## Loss of Cl atoms along a coated delivery tube

**Question.** Chlorine atoms from a remote plasma source enter a straight cylindrical tube of inner radius $R$ whose wall carries a fluoropolymer coating. A carrier gas moves them along the tube at speed $u$. An atom that strikes the wall is lost with a small probability $\gamma$. Derive the atom density $n(z)$ at distance $z$ from the inlet, show which small quantities the result neglects, and evaluate the surviving fraction for the model tube specified in Step 7.

**Answer to be derived.**

$$n(z)=n(0)\,\exp\!\left(-\frac{\gamma\,\bar v\,z}{2Ru}\right),\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}}$$

Here $m$ is the mass of the atom, $T$ the gas temperature and $\bar v$ the mean thermal speed.

### Premises and conventions

1. The state is steady. Gas and wall share one temperature $T$, and the pressure is uniform along the tube.
2. The flow is plug flow: the gas velocity is axial and has the same value $u$ at every radius.
3. The atoms are dilute in the gas, so $u$ is also independent of $z$. Step 6 gives the bound behind this statement.
4. Atoms are neither produced nor lost in the gas volume downstream of the inlet.
5. The loss probability $\gamma$ is the net number of atoms removed from the gas at the wall divided by the number of atoms that strike it. It is independent of $n$ and $z$. Two removed atoms return to the gas as one Cl$_2$ molecule. Because $\gamma$ counts atoms and not molecules formed, no further factor of 2 enters the atom balance.
6. Atoms arriving at the wall have the velocity distribution of a gas at rest at temperature $T$, restricted to velocities towards the wall. Atoms that survive the impact leave with the corresponding distribution for velocities away from the wall.
7. In the main derivation the density is uniform over each cross-section and axial diffusion is omitted. Steps 5 and 6 derive the size of both corrections.

### Step 1. Rate at which atoms strike the wall (3 marks)

Let $c$ be the velocity component towards the wall. In a gas at temperature $T$ its normalised distribution is

$$f(c)=\sqrt{\frac{m}{2\pi k_BT}}\;\exp\!\left(-\frac{mc^2}{2k_BT}\right).$$

Atoms with $c>0$ reach the wall, and each velocity class contributes a flux $n\,c\,f(c)\,dc$. The number of impacts per unit area and time is therefore

$$\Gamma_{\rm in}=n\int_0^\infty c\,f(c)\,dc
=n\sqrt{\frac{m}{2\pi k_BT}}\;\frac{k_BT}{m}
=n\sqrt{\frac{k_BT}{2\pi m}} .$$

The mean speed follows from the distribution of the speed $w$ in three dimensions:

$$\bar v=\int_0^\infty w\;4\pi w^2\left(\frac{m}{2\pi k_BT}\right)^{3/2}\exp\!\left(-\frac{mw^2}{2k_BT}\right)dw=\sqrt{\frac{8k_BT}{\pi m}} .$$

Since $\tfrac14\sqrt{8k_BT/(\pi m)}=\sqrt{k_BT/(2\pi m)}$, the impact rate is

$$\Gamma_{\rm in}=\frac{n\bar v}{4}.$$

### Step 2. Net loss at a wall that removes atoms (3 marks)

A wall that removes atoms sends back fewer than it receives, and this lowers the density next to it. Let $n_{\rm in}$ be the density of the full equilibrium gas whose incoming half matches the atoms arriving at the wall. By Step 1 the incoming flux is $n_{\rm in}\bar v/4$, and by premise 5 the returning flux is $(1-\gamma)\,n_{\rm in}\bar v/4$. The net flux into the wall is the difference:

$$\Gamma=\gamma\,\frac{n_{\rm in}\bar v}{4}.$$

Each half of the velocity distribution holds half of the corresponding density. The actual density at the wall is thus

$$n_w=\frac{n_{\rm in}}{2}+(1-\gamma)\frac{n_{\rm in}}{2}=n_{\rm in}\left(1-\frac{\gamma}{2}\right).$$

Eliminating $n_{\rm in}$ gives

$$\Gamma=\frac{\gamma}{1-\gamma/2}\;\frac{n_w\bar v}{4}.$$

To lowest order in $\gamma$ the denominator is 1, and

$$\Gamma=\frac{\gamma\,n_w\bar v}{4}.$$

The relative correction left out here is $\gamma/2$ to first order.

### Step 3. Atom balance for a slice of the tube (3 marks)

Take the slice between $z$ and $z+dz$. Its cross-section is $\pi R^2$ and its wall area is $2\pi R\,dz$. In the steady state, the atoms carried in minus the atoms carried out equal the atoms lost at the wall:

$$u\,\pi R^2\,[\,n(z)-n(z+dz)\,]=\Gamma\;2\pi R\,dz .$$

Divide by $\pi R^2\,dz$ and let $dz\to0$:

$$u\,\frac{dn}{dz}=-\frac{2}{R}\,\Gamma .$$

The factor $2/R$ is the ratio of wall area to volume of a cylinder. For a radially uniform density $n_w=n$, so the result of Step 2 gives

$$u\,\frac{dn}{dz}=-k\,n,\qquad k=\frac{2}{R}\cdot\frac{\gamma\bar v}{4}=\frac{\gamma\bar v}{2R}.$$

The quantity $k$ is the wall-loss frequency of an atom.

### Step 4. Integration (2 marks)

Both $k$ and $u$ are constant along the tube. Separating the variables and integrating from the inlet gives

$$\int_{n(0)}^{n(z)}\frac{dn'}{n'}=-\frac{k}{u}\int_0^z dz'
\quad\Longrightarrow\quad
\ln\frac{n(z)}{n(0)}=-\frac{\gamma\bar v z}{2Ru}.$$

Exponentiation yields the stated result:

$$\boxed{\,n(z)=n(0)\,\exp\!\left(-\frac{\gamma\,\bar v\,z}{2Ru}\right)}$$

The density falls by a factor $e$ over the length $\ell=2Ru/(\gamma\bar v)$.

The exponent can also be read as a count. An atom in the gas strikes the wall at the mean rate $(n\bar v/4)(2\pi R\,dz)/(n\,\pi R^2dz)=\bar v/(2R)$, and the gas takes the transit time $z/u$ from the inlet to $z$. This rate multiplied by the transit time is the number of impacts $M=\bar v z/(2Ru)$, and the surviving fraction is $e^{-\gamma M}$.

### Step 5. Correction for a non-uniform radial profile (4 marks)

Let $D$ be the diffusion coefficient of the atoms in the gas, taken as constant. With radial and axial diffusion included, the density $n(r,z)$ obeys

$$u\frac{\partial n}{\partial z}=D\left[\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial n}{\partial r}\right)+\frac{\partial^2 n}{\partial z^2}\right].$$

At the wall the diffusive flux supplies the net loss of Step 2:

$$-D\left.\frac{\partial n}{\partial r}\right|_{R}=\frac{\gamma}{1-\gamma/2}\,\frac{\bar v}{4}\,n(R,z).$$

Insert $n=A\,J_0(\lambda r/R)\,e^{-\kappa z}$. The radial operator multiplies $J_0(\lambda r/R)$ by $-\lambda^2/R^2$, and $J_0'=-J_1$. The two equations become

$$D\kappa^2+u\kappa-\frac{D\lambda^2}{R^2}=0,$$

$$\lambda J_1(\lambda)=B\,J_0(\lambda),\qquad B=\frac{\gamma\bar vR}{4D(1-\gamma/2)} .$$

The positive root $\kappa$ grows with $\lambda$, so the smallest positive solution $\lambda_1$ belongs to the slowest decay. For small $B$, use $J_0\approx1-\lambda^2/4$ and $J_1\approx\lambda/2-\lambda^3/16$:

$$\frac{\lambda^2}{2}-\frac{\lambda^4}{16}=B\left(1-\frac{\lambda^2}{4}\right).$$

The leading order is $\lambda^2=2B$. Setting $\lambda^2=2B+aB^2$ and comparing the terms in $B^2$ gives $a/2-1/4=-1/2$, hence $a=-1/2$ and

$$\lambda_1^2\approx2B\left(1-\frac B4\right).$$

The radial loss frequency $k_r=D\lambda_1^2/R^2$ is then

$$k_r\approx\frac{\gamma}{1-\gamma/2}\,\frac{\bar v}{2R}\left(1-\frac B4\right).$$

For small $B$ and small $\gamma$ this reduces to $k$ of Step 3. The ratio of wall density to axis density is $J_0(\lambda_1)\approx1-B/2$. The profile therefore becomes uniform as $B\to0$, and in this limit a uniform inlet density coincides with the slowest mode.

### Step 6. Corrections for axial diffusion and for the flow speed (3 marks)

**Axial diffusion.** The positive root of the quadratic equation in Step 5 is

$$\kappa=\frac{u}{2D}\left(\sqrt{1+\frac{4Dk_r}{u^2}}-1\right).$$

With $\sqrt{1+4\epsilon}\approx1+2\epsilon-2\epsilon^2$ and $\epsilon=Dk_r/u^2$ this becomes

$$\kappa\approx\frac{k_r}{u}\left(1-\frac{Dk_r}{u^2}\right).$$

**Combined condition.** The relative corrections to the decay constant $k/u$ are $+\gamma/2$, $-B/4$ and $-Dk/u^2$ to first order. Each is proportional to $\gamma$ at lowest order. At fixed $\bar v$, $R$, $D$ and $u$, the ratio of $\kappa$ to $\gamma\bar v/(2Ru)$ therefore tends to 1 as $\gamma\to0$.

**Flow speed.** At uniform pressure and temperature the total particle density $N$ is constant. Every two lost atoms return as one molecule, so the total particle flux drops by half of the drop in atom flux:

$$N[u(0)-u(z)]=\tfrac12\,[\,n(0)u(0)-n(z)u(z)\,]\le\tfrac12\,n(0)u(0).$$

With the inlet atom fraction $x_0=n(0)/N$, the speed falls by at most the fraction $x_0/2$. This bound vanishes in the dilute limit of premise 3.

### Step 7. Numerical illustration (4 marks)

**Data of the exercise.** Cl atoms of mass 35.45 amu travel at 300 K and 1 Torr through a tube of radius 1 cm and length 50 cm. The flow speed is 5 m/s and the inlet atom fraction is 0.01.

**Assumed parameters.** The coating is represented by an assumed loss probability $\gamma=$ 0.0005. The diffusion coefficient at the stated pressure and temperature is assumed to be $D=$ 150 cm²/s. The results below are those of this model tube.

| Quantity | Formula | Value |
|---|---|---|
| Mean thermal speed | $\sqrt{8k_BT/(\pi m)}$ | 423 m/s |
| Wall-loss frequency | $k=\gamma\bar v/(2R)$ | 10.6 s⁻¹ |
| Transit time of the gas | $L/u$ | 0.100 s |
| Impact rate times transit time | $M=\bar vL/(2Ru)$ | 2120 |
| Decay length | $\ell=2Ru/(\gamma\bar v)$ | 47.2 cm |
| Exponent | $L/\ell$ | 1.06 |
| Surviving fraction | $e^{-L/\ell}$ | 0.347 |

The inlet density is $n(0)=x_0\,p/(k_BT)=$ 3.22 × 10¹⁴ cm⁻³. The outlet density is $n(L)=$ 1.12 × 10¹⁴ cm⁻³.

**Check of the premises.** The parameter of Step 5 is $B=$ 0.0353. The corrections to the decay constant have these magnitudes:

- finite loss probability, $\gamma/2$: 0.0250 %
- radial profile, $B/4$: 0.882 %
- axial diffusion, $Dk/u^2$: 0.635 %

The flow speed falls by at most 0.500 %.

Solving $\lambda J_1(\lambda)=BJ_0(\lambda)$ numerically gives $\lambda_1=$ 0.264. The quadratic equation of Step 5 then gives $\kappa=$ 2.085 m⁻¹, compared with $\gamma\bar v/(2Ru)=$ 2.116 m⁻¹ from the boxed formula. Along this slowest mode the surviving fraction is 0.353, compared with 0.347 from the boxed formula.

The loss probability $\gamma$ is varied in the plot of the surviving fraction, with $L=$ 50 cm, $R=$ 1 cm, $u=$ 5 m/s, $T=$ 300 K and $D=$ 150 cm²/s held fixed. On the logarithmic scale the boxed formula is a straight line, and the slowest mode of Step 5 lies above it. The two nearly coincide at the $\gamma$ of the model tube and separate as $\gamma$ grows.

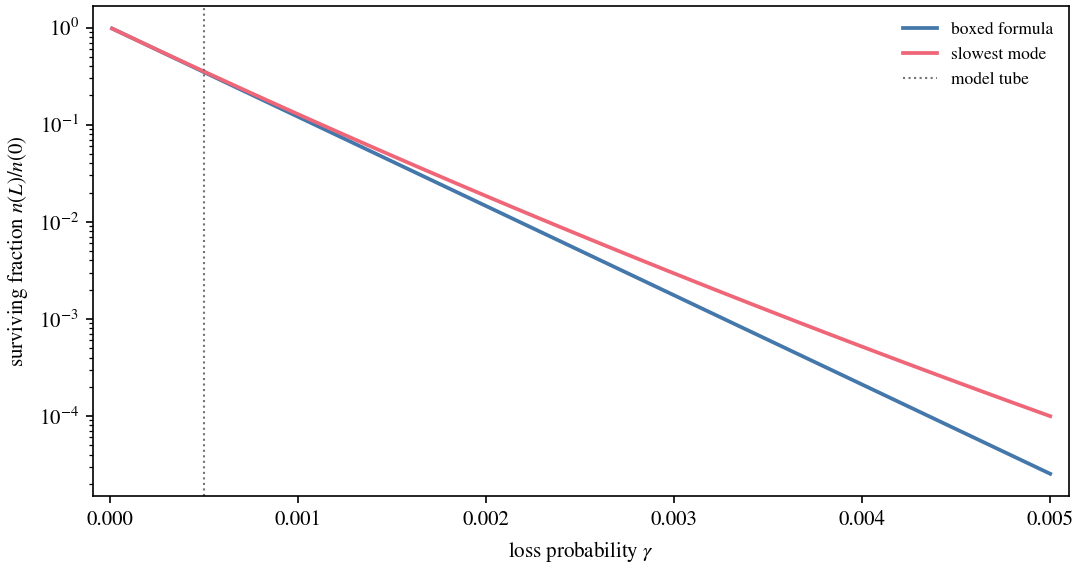

**Final answer.** In the model tube the boxed formula gives a surviving fraction of 0.347 for the Cl atoms. Doubling $\gamma$ doubles the exponent and squares this fraction, which lowers it to 0.120.